# Why an in-plane field splits the heavy acceptor doublet as its cube

Dear colleague,

A field applied perpendicular to the strain axis of your acceptor does not split its heavy doublet in first order. The splitting starts with the third power of the field, and below I derive it in closed form, then evaluate it for a model of a gallium acceptor in strained germanium.

## Premises and conventions

1. The bound hole is described by four states that form a $J=3/2$ quartet. States outside the quartet are left out. The matrices $J_x,J_y,J_z$ are dimensionless, and $m$ is the eigenvalue of $J_z$.
2. The strain is biaxial, with its axis along the cubic axis $z$: $e_{xx}=e_{yy}=e$, a separate $e_{zz}$, and no shear. The quartet responds linearly to it, with one coefficient $\Xi>0$.
3. The Zeeman term is isotropic and linear, $g\mu_B\,\mathbf B\cdot\mathbf J$. There is no term in $J_x^3$, $J_y^3$ or $J_z^3$.
4. Energies are electron energies. A hole's energy is counted in the opposite sense, so the highest level of $H$ is the hole's ground level. Splittings have the same magnitude in both countings.

## From strain to the axial term

For the diagonal strains of premise 2, the strain Hamiltonian is

$$H_\varepsilon=\Xi\sum_{i=x,y,z}\left(J_i^2-\tfrac13 J^2\right)e_{ii},\qquad J^2=\tfrac{15}{4}.$$

The three brackets add up to zero, so those for $x$ and $y$ together equal minus the one for $z$. Hence

$$H_\varepsilon=D\left(J_z^2-\tfrac54\right),\qquad D=\Xi\,(e_{zz}-e).$$

Let the layer be free to relax along $z$. Then the normal stress vanishes, $C_{11}e_{zz}+2C_{12}e=0$, which gives $e_{zz}=-2(C_{12}/C_{11})e$. For an in-plane compression of magnitude $\eta$, that is $e=-\eta$,

$$D=\Xi\,\eta\left(1+\frac{2C_{12}}{C_{11}}\right)>0.$$

Since $J_z^2$ is $9/4$ for $m=\pm3/2$ and $1/4$ for $m=\pm1/2$, the heavy doublet lies at $+D$ and the light doublet at $-D$. By premise 4, the heavy doublet is the hole's ground doublet.

A rotation about $z$ leaves $J_z^2$ unchanged and can turn any in-plane field onto $x$. It is therefore enough to study

$$H=D\left(J_z^2-\tfrac54\right)+bJ_x,\qquad b=g\mu_B B.$$

## Two blocks of two states

The nonzero elements of $J_x$ link neighbouring values of $m$:

$$\langle\tfrac32|J_x|\tfrac12\rangle=\langle-\tfrac12|J_x|-\tfrac32\rangle=\tfrac{\sqrt3}{2},\qquad \langle\tfrac12|J_x|-\tfrac12\rangle=1,$$

together with their transposes. For $s=\pm1$, take the combinations

$$|h_s\rangle=\frac{|\tfrac32\rangle+s|-\tfrac32\rangle}{\sqrt2},\qquad |l_s\rangle=\frac{|\tfrac12\rangle+s|-\tfrac12\rangle}{\sqrt2}.$$

Acting with the elements above gives

$$J_x|h_s\rangle=\tfrac{\sqrt3}{2}|l_s\rangle,\qquad J_x|l_s\rangle=\tfrac{\sqrt3}{2}|h_s\rangle+s|l_s\rangle.$$

States with different $s$ are not coupled. In the basis $(h_s,l_s)$ the Hamiltonian is thus

$$H_s=\begin{pmatrix}D&\tfrac{\sqrt3}{2}b\\[2pt]\tfrac{\sqrt3}{2}b&-D+sb\end{pmatrix}.$$

The mean of its diagonal elements is $sb/2$, and half their difference is $D-sb/2$. Its eigenvalues are therefore

$$E_s^{\pm}=\frac{sb}{2}\pm R_s,\qquad R_s=\sqrt{\left(D-\frac{sb}{2}\right)^2+\frac{3b^2}{4}}=\sqrt{D^2-sDb+b^2}.$$

At $b=0$ the upper root is $+D$, so the upper roots of the two blocks are the levels that grow out of the heavy doublet. Within a block the roots stay apart, because $R_s^2=(D-sb/2)^2+3b^2/4$ is positive for $D>0$.

The signed splitting of the heavy doublet, $\delta=E_{+1}^{+}-E_{-1}^{+}$, and its magnitude $\Delta=|\delta|$ follow:

$$\boxed{\Delta=\left|\,b+\sqrt{D^2-Db+b^2}-\sqrt{D^2+Db+b^2}\,\right|}$$

This holds for any real $b$ within the premises.

## Extracting the cube

The linear terms in $\delta$ cancel. To see what remains without truncating a series, write $R_\pm$ for $R_{\pm1}$ and set

$$\Sigma=R_++R_-,\qquad P=R_+R_-=\sqrt{(D^2+b^2)^2-D^2b^2}=\sqrt{D^4+D^2b^2+b^4}.$$

From $R_+^2-R_-^2=-2Db$ we have $R_+-R_-=-2Db/\Sigma$, so

$$\delta=b\,\frac{\Sigma-2D}{\Sigma}=b\,\frac{\Sigma^2-4D^2}{\Sigma(\Sigma+2D)}.$$

The numerator follows from $\Sigma^2=2D^2+2b^2+2P$:

$$\Sigma^2-4D^2=2b^2+2(P-D^2),\qquad P-D^2=\frac{P^2-D^4}{P+D^2}=\frac{b^2(D^2+b^2)}{P+D^2}.$$

Both parts carry a factor $b^2$. Therefore

$$\delta=b^3K(b),\qquad K(b)=\frac{2}{\Sigma(\Sigma+2D)}\left[1+\frac{D^2+b^2}{P+D^2}\right].$$

Every factor in $K$ is positive, so $\delta$ has the sign of $b$ and vanishes at $b=0$ alone. As $b\to0$, $\Sigma\to2D$ and $P\to D^2$, and the bracket tends to $3/2$. Thus

$$K(0)=\frac{2}{2D\cdot4D}\cdot\frac32=\frac{3}{8D^2},\qquad \boxed{\Delta\simeq\frac{3|b|^3}{8D^2}\quad(|b|\ll D)}$$

Define the linear transverse g-factor by $g_\perp=\lim_{B\to0}\Delta/(\mu_B|B|)$. Since $\Delta$ is $|b|^3$ times a finite function, $g_\perp=0$.

## The same coefficient from three steps

You can read the cube directly from the ladder of $m$ values. Treat $bJ_x$ as a perturbation of the doublet at $+D$. Each action of $J_x$ changes $m$ by one, while the two heavy states differ by three.

- In first order, $J_x$ has no element within the heavy doublet.
- In second order, a path that starts and ends in the doublet must return to its starting state. The two states shift equally, by the symmetry $m\to-m$.
- In third order, the path $3/2\to1/2\to-1/2\to-3/2$ connects them. Each of its two intermediate states lies $2D$ below the doublet.

The correction terms of third-order degenerate perturbation theory contain the first-order element within the doublet, so they vanish. A third-order path cannot return to its starting state either, because it has an odd number of steps. What remains is the coupling

$$\frac{\left(\tfrac{\sqrt3}{2}b\right)(b)\left(\tfrac{\sqrt3}{2}b\right)}{(2D)^2}=\frac{3b^3}{16D^2}.$$

It shifts $|h_{+1}\rangle$ and $|h_{-1}\rangle$ by equal amounts in opposite directions. Their separation is twice the coupling, $3b^3/(8D^2)$, in agreement with $K(0)$.

The linear response has gone to the light doublet. The trace of $H_s$ is $sb$, so the signed splittings of the two doublets add up to $2b$. The light doublet's signed splitting is accordingly $2b-\delta$, which starts as $2b$.

## What changes when you turn the field

For the same field along $z$, the Zeeman term is $bJ_z$. It is diagonal, and the heavy levels are $D\pm3b/2$. Their splitting is $3|b|$, so the ratio of the transverse to the longitudinal splitting at small $b$ is

$$\frac{\Delta}{3|b|}\simeq\frac18\left(\frac{b}{D}\right)^2.$$

In this limit, doubling the in-plane field multiplies $\Delta$ by eight. Doubling the strain at fixed field divides it by four, because $D$ is proportional to $\eta$.

## A gallium acceptor in strained germanium

Take a model gallium acceptor in a germanium layer under an in-plane compression of 0.1 percent, with an in-plane field of 2 T. The elastic constants are compiled values by M. Råsander, 2015: $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa. Their temperature is not stated, and the model uses them unchanged. Two parameters are assumed: the strain coefficient $\Xi$ = 1 eV and the Zeeman factor $g$ = 1. The energies below therefore belong to the model and are not measured properties of gallium in germanium.

The formulas above give, in order:

| Quantity | Formula | Value |
|---|---|---|
| Axial parameter | $D=\Xi\eta(1+2C_{12}/C_{11})$ | 1.74 meV |
| Zeeman energy | $b=g\mu_BB$ | 0.116 meV |
| Ratio | $b/D$ | 0.0664 |
| Transverse splitting | full square-root formula | 1.91 × 10⁻⁷ eV |
| Its frequency | $\Delta/h$ | 46.2 MHz |
| Longitudinal splitting | $3b/h$ | 84.0 GHz |

The cubic law gives 46.2 MHz for the transverse frequency, which differs from the full formula by 0.14 percent. Turning the field from the strain axis into the plane reduces the splitting to a fraction 5.50 × 10⁻⁴ of its longitudinal value. For this model acceptor, the transverse qubit frequency at 2 T is 46.2 MHz.

The splitting of the heavy doublet, given as a frequency, is plotted against the field for both field directions, with the compression held at 0.1 percent, $\Xi$ at 1 eV, $g$ at 1 and the elastic constants as above. At low field the in-plane splitting lies far below the longitudinal one and rises more steeply, along the cubic law. Towards $b=D$, which the model reaches at 30.1 T, the full formula bends away below the cubic law.

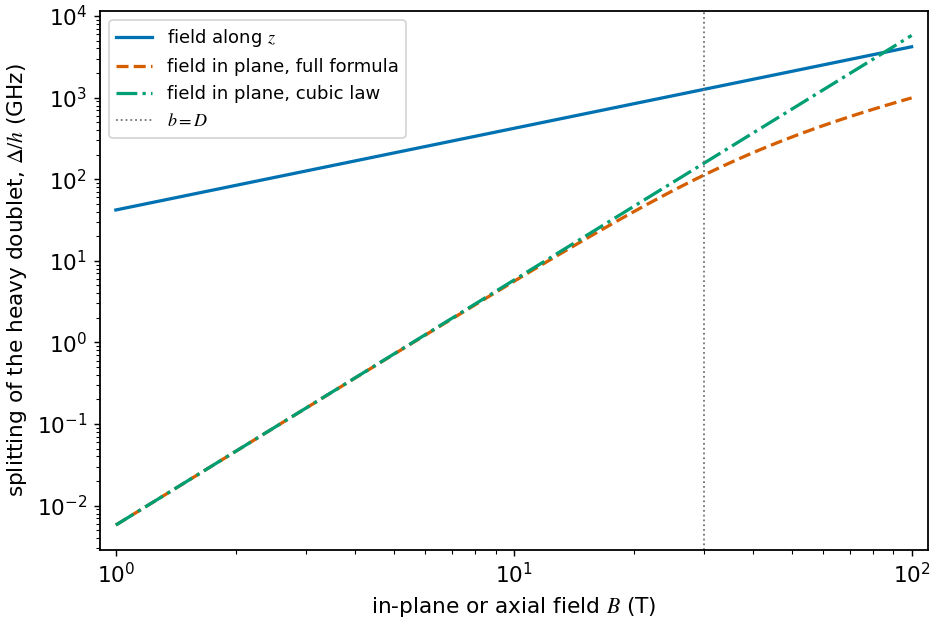

